\section*{Powder takeover above a heated plate: response to changed conditions}

\subsection*{Question}

A titania film grows on a heated plate that faces an inert wall across a gap $H$ of 20 mm, while titania powder forms in the gas. Use these premises.

\begin{itemize}
\item The gas is well mixed and free of particles at time $t=0$. Gas and plate are at the temperature $T_0$ of 700 K. The precursor concentration $c$ is held constant.
\item Spherical nuclei of zero initial radius appear at a constant rate $J$ per gas volume. Their radii grow at a constant speed $G$. Particles neither coagulate nor leave the gas.
\item The flat film thickens at a constant speed $G_f$. Film and powder have the same molar volume $v$. Except in (f), their precursor uptake per area is equal, so $G_f=G$.
\item The assumed rate laws are $J\propto c^2e^{-E_J/RT}$ and $G,\,G_f\propto c\,e^{-E_G/RT}$, with $R$ the gas constant. The gas temperature enters $J$ and $G$; the plate temperature enters $G_f$.
\end{itemize}

The assumed model parameters are $J$ = 1000 mm$^{-3}$\,s$^{-1}$, $G$ = 50 nm/s, $E_J$ = 200 kJ/mol and $E_G$ = 80 kJ/mol. All numerical results belong to this model.

Find the takeover time $t_*$ at which powder and film consume precursor equally fast. Predict, by reasoning and then by calculation, its response to each separate change, applied from $t=0$:

\begin{enumerate}
\item[(a)] the gap is halved;
\item[(b)] the nucleation rate is multiplied by 10;
\item[(c)] both growth speeds are doubled at fixed $J$;
\item[(d)] the concentration is doubled;
\item[(e)] gas and plate are heated to $T_1$ = 720 K at fixed $c$;
\item[(f)] the plate is heated to $T_1$ while the gas is held at $T_0$.
\end{enumerate}

Also give the film thickness at takeover and the powder's share of the uptake rate at the time $\tau$ = 10 s.

\subsection*{Solution}

\paragraph{Reference case.}
The film area per gas volume is $a=1/H$. A particle born at $t'$ has radius $G(t-t')$, so the powder area per gas volume is
\begin{equation}
A(t)=\int_0^t 4\pi G^2(t-t')^2\,J\,dt'=\frac{4\pi}{3}JG^2t^3 .
\end{equation}
The molar uptake rates per gas volume are $GA/v$ for the powder and $G_fa/v$ for the film. Their ratio is
\begin{equation}
\rho(t)=\frac{GA}{G_fa}=\left(\frac{t}{t_*}\right)^3,
\qquad
t_*=\left(\frac{3aG_f}{4\pi JG^3}\right)^{1/3}.
\label{eq:general}
\end{equation}
For $G_f=G$, takeover occurs when $A=a$:
\begin{equation}
t_*=\left(\frac{3a}{4\pi JG^2}\right)^{1/3}.
\label{eq:takeover}
\end{equation}
With $a$ = 50 m$^{-1}$, this gives $t_*$ = 16.8 s. The film thickness at takeover is $h_*=G_ft_*$, and the powder's share of the uptake rate is $f=\rho/(1+\rho)$.

By Eq.~\eqref{eq:general}, a change that multiplies $\rho$ at fixed time by $k$ multiplies $t_*$ by $k^{-1/3}$. Below, $t_*^{\mathrm{new}}$ is the takeover time after the change.

\paragraph{(a) Half the gap.}
Each unit of plate area competes with half as much gas, and hence half as much powder, so takeover comes later. Since $a$ doubles, $t_*^{\mathrm{new}}/t_*=2^{1/3}$ = 1.26.

\paragraph{(b) Tenfold nucleation.}
There are ten times as many particles of every age, so takeover comes earlier. Because area accumulates as $t^3$, the time falls by much less than a factor of ten: $t_*^{\mathrm{new}}/t_*=10^{-1/3}$ = 0.464.

\paragraph{(c) Doubled growth speeds.}
The uptake per area doubles on both surfaces and cancels from $\rho$. Each particle of a given age has four times the area, whereas the plate area is unchanged, so takeover comes earlier: $t_*^{\mathrm{new}}/t_*=4^{-1/3}$ = 0.630. The film at takeover is nevertheless thicker, by $2\cdot4^{-1/3}=2^{1/3}$.

\paragraph{(d) Doubled concentration.}
Particles become both more numerous and larger, so takeover comes earlier than in (c). Both $J$ and $G^2$ rise fourfold, giving $t_*^{\mathrm{new}}/t_*=16^{-1/3}$ = 0.397. Restoring the reference time would require $a$ to rise sixteenfold, that is, a gap of 1.25 mm.

\paragraph{(e) Hotter gas and plate.}
Nucleation and growth both accelerate, and both shorten the time. Define
\begin{equation}
x=\frac{1}{R}\left(\frac{1}{T_0}-\frac{1}{T_1}\right)>0 .
\end{equation}
Then $J$ rises by $e^{E_Jx}$ = 2.60 and both speeds by $e^{E_Gx}$ = 1.46. Equation~\eqref{eq:takeover} gives
\begin{equation}
\frac{t_*^{\mathrm{new}}}{t_*}=\exp\left[-\frac{(E_J+2E_G)\,x}{3}\right],
\end{equation}
which equals 0.564. The thickness $h_*$ changes by $\exp[(E_G-E_J)x/3]$ and falls because $E_J>E_G$.

\paragraph{(f) Hotter plate, unchanged gas.}
The powder evolves as before while the film consumes faster, so takeover comes later. The powder must now reach the area $A=aG_f/G$, and Eq.~\eqref{eq:general} gives
\begin{equation}
\frac{t_*^{\mathrm{new}}}{t_*}=\exp\left(\frac{E_Gx}{3}\right),
\end{equation}
which equals 1.14. Heating the plate alone thus delays takeover, whereas heating gas and plate together brings it forward.

\paragraph{Collected results.}
\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $t_*$ (s) & Change in $t_*$ (\%) & $h_*$ (nm) & $f(\tau)$ (\%) \\
\hline
Reference & 16.8 & 0 & 842 & 17.3 \\
(a) Half gap & 21.2 & 26 & 1061 & 9.5 \\
(b) Tenfold $J$ & 7.82 & -54 & 391 & 67.7 \\
(c) Doubled speeds & 10.6 & -37 & 1061 & 45.6 \\
(d) Doubled $c$ & 6.68 & -60 & 668 & 77.0 \\
(e) Hotter gas and plate & 9.50 & -44 & 696 & 53.9 \\
(f) Hotter plate & 19.1 & 14 & 1401 & 12.5 \\
\hline
\end{tabular}
\end{center}

Doubling the concentration shortens $t_*$ most, and halving the gap lengthens it most. In (b), (d) and (e), $t_*$ falls below $\tau$, so at that time the powder consumes precursor faster than the film.

The powder's share $f=\rho/(1+\rho)$ of the uptake rate is plotted against time for the reference case and for each separate change except (c), whose curve would lie just to the right of (e). Each change only rescales the time axis of the same S-shaped curve, which crosses $f=1/2$ at its own $t_*$, before $\tau$ = 10 s for (b), (d) and (e). The two ways of heating to 720 K, (e) and (f), move the curve to opposite sides of the reference.

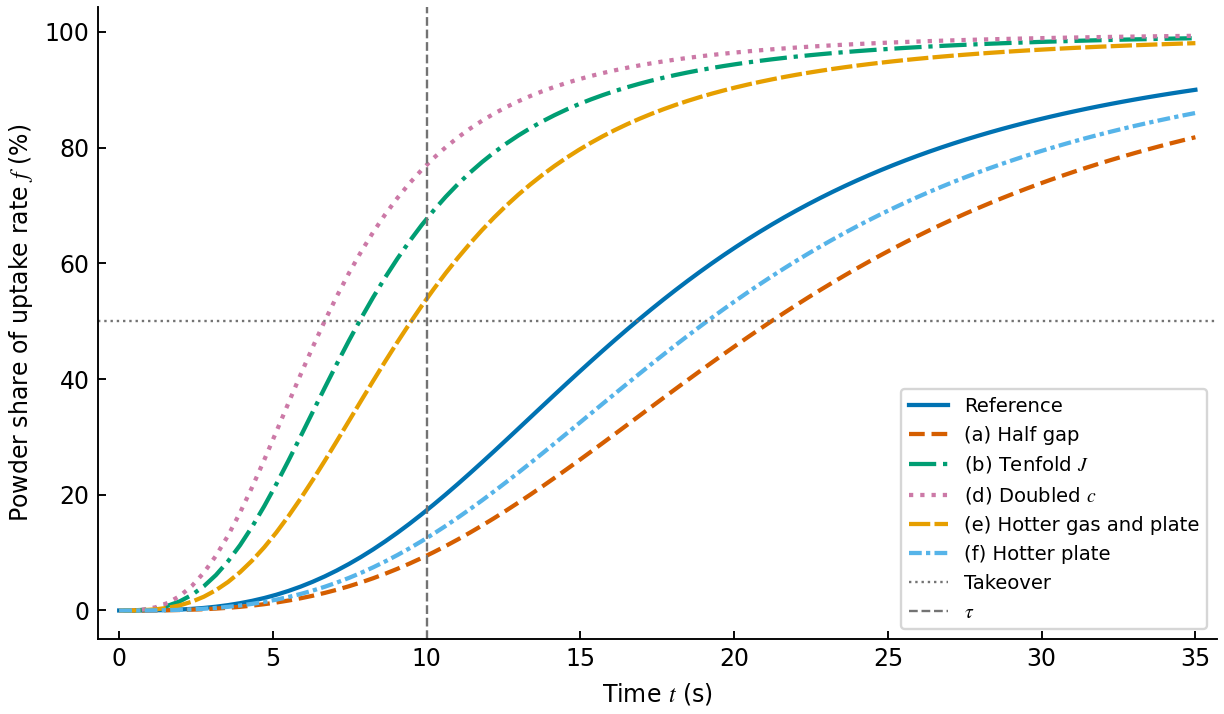

